An ion pulls on a neutral molecule by polarizing it, and the resulting attraction falls off as $1/r^4$. How the capture rate of such pairs changes with collision energy follows from a scaling argument that needs no solved trajectory.

**Claim.** Let two particles with reduced mass $\mu$ attract each other through $V=-C/r^n$, with $n>2$ and $C>0$. Let $\sigma$ be the capture cross-section, $v$ the relative speed at large distance and $E=\mu v^2/2$ the collision energy. In classical mechanics

$$v\sigma\propto E^{1/2-2/n}.$$

**Proof.** Take any trajectory $\mathbf r(t)$ that obeys Newton's equation in this potential. Enlarge it in space by a factor $\lambda$ and stretch it in time by a factor $\tau$. Accelerations change by $\lambda/\tau^2$, while the force at the enlarged distance changes by $\lambda^{-n-1}$. The new curve is therefore also a true trajectory if

$$\tau^2=\lambda^{n+2}.$$

Its speed has changed by $\lambda/\tau=\lambda^{-n/2}$ and its energy by $\lambda^{-n}$. To multiply the energy by $s$, choose $\lambda=s^{-1/n}$.

Enlarging a path that falls into the centre gives another path that falls into the centre, and a path that escapes stays one that escapes. The whole set of captured trajectories at one energy is thus a scaled copy of the set at any other. The largest impact parameter that still leads to capture changes by $\lambda$, and the area of the capture disc by $\lambda^2=s^{-2/n}$. The speed changes by $s^{1/2}$. Multiplying the last two factors gives the claim. ∎

For $n=4$ the exponent vanishes. The volume that the disc sweeps per unit time, which is the capture rate coefficient, is then the same at every energy.

**Test.** The figure shows H$_2^+$ meeting H$_2$, with an attraction fixed by the computed polarizability of H$_2$. The disc sizes come from a separate route: the condition that the pair just clears its centrifugal barrier. The figure can therefore check the scaling argument, though not whether nature follows the model.

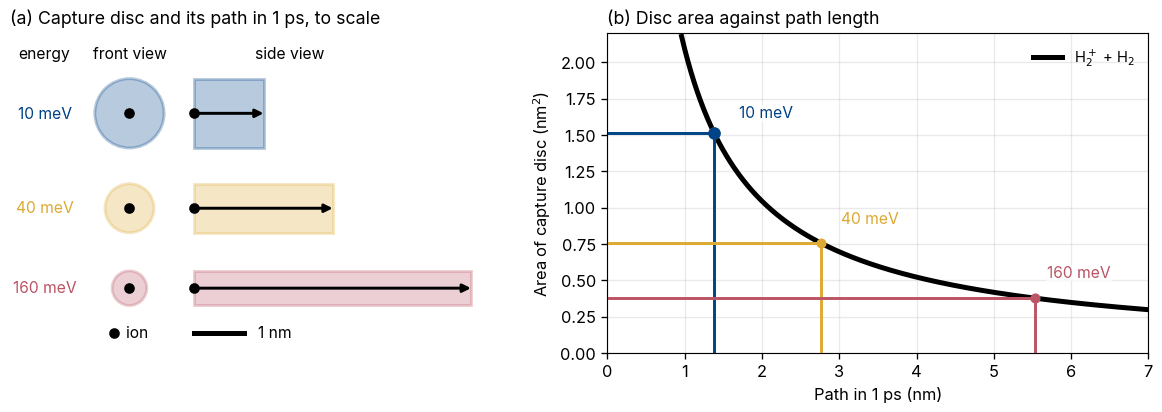

Start with the side views in panel (a). The blue one is very nearly a square: at 10 meV, the path covered in 1 ps happens to equal the diameter of the disc. From there to the bottom row the energy rises by a factor $s=16$. The length should grow as $s^{1/2}$ and the height shrink as $s^{-1/n}$, so the square should become a strip whose ratio of length to height is

$$16^{\,1/2+1/n}=\begin{cases}10 & n=3\\ 8 & n=4\\ 6.3 & n=6.\end{cases}$$

Measure the bottom strip with its own height as the ruler, and the power of the attraction can be read from its shape.

The three side views do not have equal areas, and they shouldn't. A side view shows only one of the two directions across the path, so its area grows as $s^{1/4}$. The conserved quantity is the volume of the cylinder, in which the diameter counts twice.

Panel (b) restores the missing direction by plotting the full disc area against the path. Each marker, together with the two axes, now encloses a rectangle whose area is a swept volume. Read the two sides of any one of them and multiply: the product is about 2.1 nm³ in 1 ps, or $2.1\times10^{-9}$ cm³/s. The scaling argument could not supply this number, but it does say that one rectangle is enough. Measured thermal rates for this reaction are roughly $2\times10^{-9}$ cm³/s, close to what the model gives if every capture leads to reaction.

**A new case.** Replace the ion by a neutral partner, so that the long-range attraction is dispersion, with $n=6$. Suppose, for comparison, that the reduced mass is unchanged and that the disc at 10 meV is the same as the blue one. Where does the 160 meV marker go in panel (b)?

The path depends only on energy and mass, so the marker stays on the vertical red line or its extension. The disc area now falls by $16^{1/3}\approx2.5$ instead of 4, which puts the marker at about 0.6 nm², above the black curve. Its rectangle is larger than the blue one by $16^{1/6}\approx1.6$. Capture between these neutrals speeds up with energy. In a thermal gas the same exponent applies to temperature, because the energy distribution scales along with $T$: the rate grows as $T^{1/6}$.

The same rule predicts how the ion's constant rate begins to fail. Close to the molecule, the real attraction contains parts steeper than $1/r^4$, and faster pairs are decided at shorter distances, where those parts weigh more. The rate should therefore creep upward with temperature. A calculation with a point charge beside H$_2$, averaged over the molecule's orientation, bears this out: the thermal rate lies about 3% above the constant value at 100 K and about 13% above it at 2000 K. Over that twentyfold range the mean exponent is $\ln(1.13/1.03)/\ln 20\approx0.03$, still much nearer to the 0 of pure polarization than to the $1/6$ of pure dispersion.